# Reading a spacer thickness from a peak

In a modulation-doped GaAs heterostructure, charged donors sit a distance $d$, the spacer, from a thin sheet of electrons. The curves show how much scattering through each angle $\theta$ contributes to the loss of forward momentum, calculated for randomly placed donors and weak scattering. Each is scaled to its own maximum, so its height says nothing about $d$. Its peak position does.

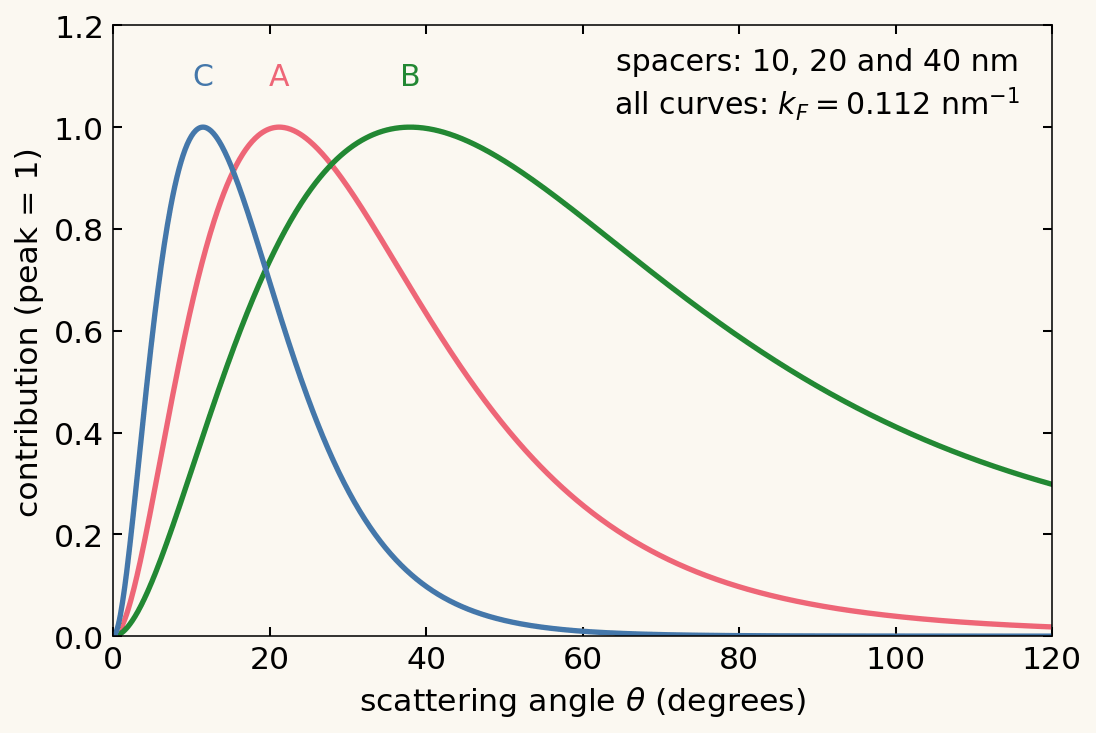

A collision transfers wavenumber $q = 2k_F\sin(\theta/2)$, where $k_F$ is the Fermi wavenumber. Large transfers cost more forward momentum, but the spacer suppresses them. With screening by the electrons, the contribution varies as

$$\frac{q^2}{(q+q_s)^2}\,e^{-2qd}, \qquad q_s = 0.196\ \text{nm}^{-1}.$$

Setting the derivative to zero gives the spacer directly:

$$d = \frac{1}{q_{\text{peak}}} - \frac{1}{q_{\text{peak}}+q_s}.$$

Take the curve that peaks near 21°. There $q_{\text{peak}} \approx 0.041\ \text{nm}^{-1}$, so $d \approx 24 - 4 = 20$ nm. The second term is the screening correction; leaving it out would make the spacer about a fifth too thick.

Now read the peak angle of the broadest curve and repeat the sum. Its spacer is half as thick, yet its peak angle is less than doubled: at larger $q$, screening takes a larger share of $1/q_{\text{peak}}$.